## Critical current under a limited supply of fresh gas

**Premises.** Krypton above a tungsten target is an ideal gas at pressure $p$ and temperature $T$, with atomic mass $m$. Fresh atoms enter the ionisation region through a plane face of area $A$, equal to the racetrack area; its sides are closed. The reservoir outside stays Maxwellian. All ions are singly charged, and $I$ counts ions arriving at the target, excluding emitted electrons.

### Dimensional analysis

The quantities $I,e,p,A,m,k_BT$ involve four independent dimensions, leaving two groups:

$$\frac{I\sqrt{mk_BT}}{epA}=\Phi\!\left(\frac{pA^{3/2}}{k_BT}\right).$$

A uniform flux makes $I\propto A$ at fixed $p$ and $T$, so $\Phi$ is constant. With $n=p/k_BT$, the one-way flux fixes it:

$$\Gamma=n\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi mk_BT}}.$$

If every entering atom arrives once as an ion, the steady gas-ion current reaches its limit without recycling:

$$I_c=\frac{epA}{\sqrt{2\pi mk_BT}}.$$

### Pressure, area, temperature and mass

For a demanded current $I$, define $X=I/I_c$. The crossover $X=1$ lies at

$$p_*=pX,\quad A_*=AX,\quad T_*=T/X^2,\quad m_*=m/X^2,$$

varying one parameter at a time. For $p<p_*$, the share of $I$ that fresh gas cannot supply is at least $1-p/p_*$. This lower bound tends to 1 at low pressure, with correction $-p/p_*$. For $p\ge p_*$, fresh gas suffices and the fraction of it needed is $p_*/p$.

### Pulse duration

Let the region have thickness $h$ and initially hold $nAh$ atoms. During a pulse of duration $t$, at most $\Gamma At$ more enter. Without recycling or metal ions, the mean current therefore obeys

$$\frac{\bar I}{I_c}\le1+\frac{t_*}{t},\qquad t_*=\frac{nh}{\Gamma}=h\sqrt{\frac{2\pi m}{k_BT}}.$$

For $t\gg t_*$ the bound is $I_c$ with relative correction $t_*/t$. For $t\ll t_*$ it is $enAh/t$ with relative correction $t/t_*$.

### Recycling and metal ions

Let each arriving gas ion lead on average to $r$ further gas-ion arrivals and $g$ metal-ion arrivals, and each metal ion to $s$ further metal-ion arrivals. The steady balances

$$I_g=I_c+rI_g,\qquad I_m=gI_g+sI_m$$

give, for $0\le r,s<1$ and $g\ge0$,

$$\frac{I_g+I_m}{I_c}=\frac{1}{1-r}\left(1+\frac{g}{1-s}\right).$$

- **Recycling:** for small $r$, the first factor is $1+r+O(r^2)$. Near $r=1$, the recycled part $r/(1-r)$ is $1/(1-r)$ with correction $-1$. Recycled and fresh currents are equal at $r=1/2$.
- **Metal ions:** for small $s$, the bracket is $1+g+gs+O(s^2)$. For $1-s\ll g$, it is $g/(1-s)$ with relative correction $(1-s)/g$. Metal and gas currents are equal at $g=1-s$.

### Numbers for krypton over tungsten

Take $p=$ 0.5 Pa and $m=$ 83.798 amu, with assumed values $T=$ 300 K, $A=$ 50 cm², $h=$ 2 cm, $I=$ 20 A and $g=$ 0.4.

| Model result | Value |
|---|---:|
| $I_c/A$ | 0.133 A/cm² |
| $I_c$ | 6.66 A |
| $p_*$ | 1.50 Pa |
| $A_*$ | 150 cm² |
| $t_*$ | 0.291 ms |

The demanded current exceeds $I_c$. Without recycling or metal ions, stored and entering gas together can sustain it as a pulse mean for at most $t_*/(X-1)=$ 0.145 ms. In steady operation, gas recycling alone requires $r=1-1/X=$ 0.667. Tungsten ions alone, with $r=0$, require $s=1-g/(X-1)=$ 0.800. Both values lie above their crossovers, $r=1/2$ and $s=1-g$.

The upper bound on the pulse-mean current falls with duration from the stored-gas limit $enAh/t$ towards the steady limit $I_c$, and it drops below the demanded current before the two limits cross at $t_*$. The bound and both limits are plotted against $t$ without recycling or metal ions, for krypton at $p=$ 0.5 Pa and $T=$ 300 K, with $A=$ 50 cm² and $h=$ 2 cm; the horizontal line marks $I=$ 20 A.

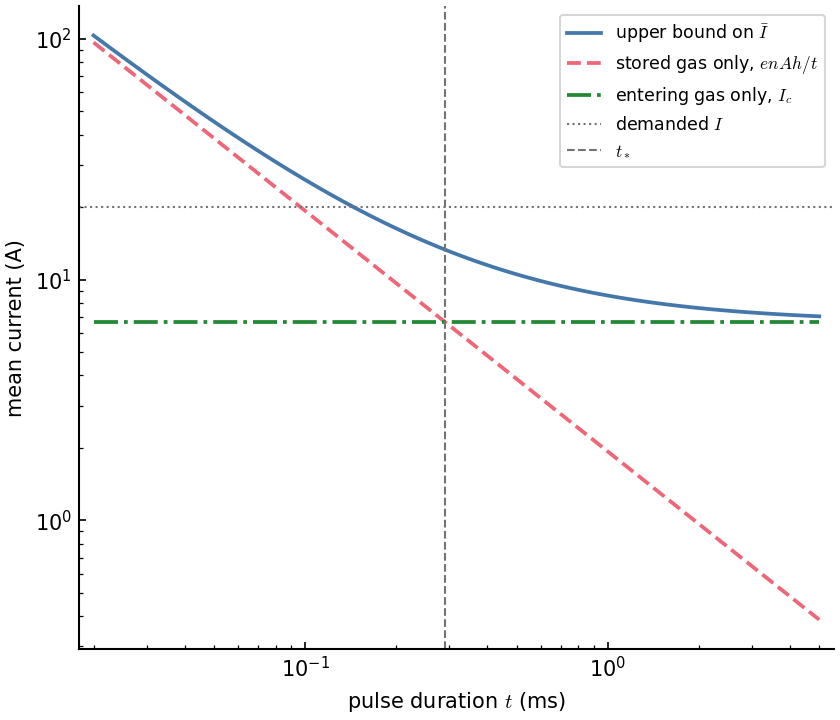

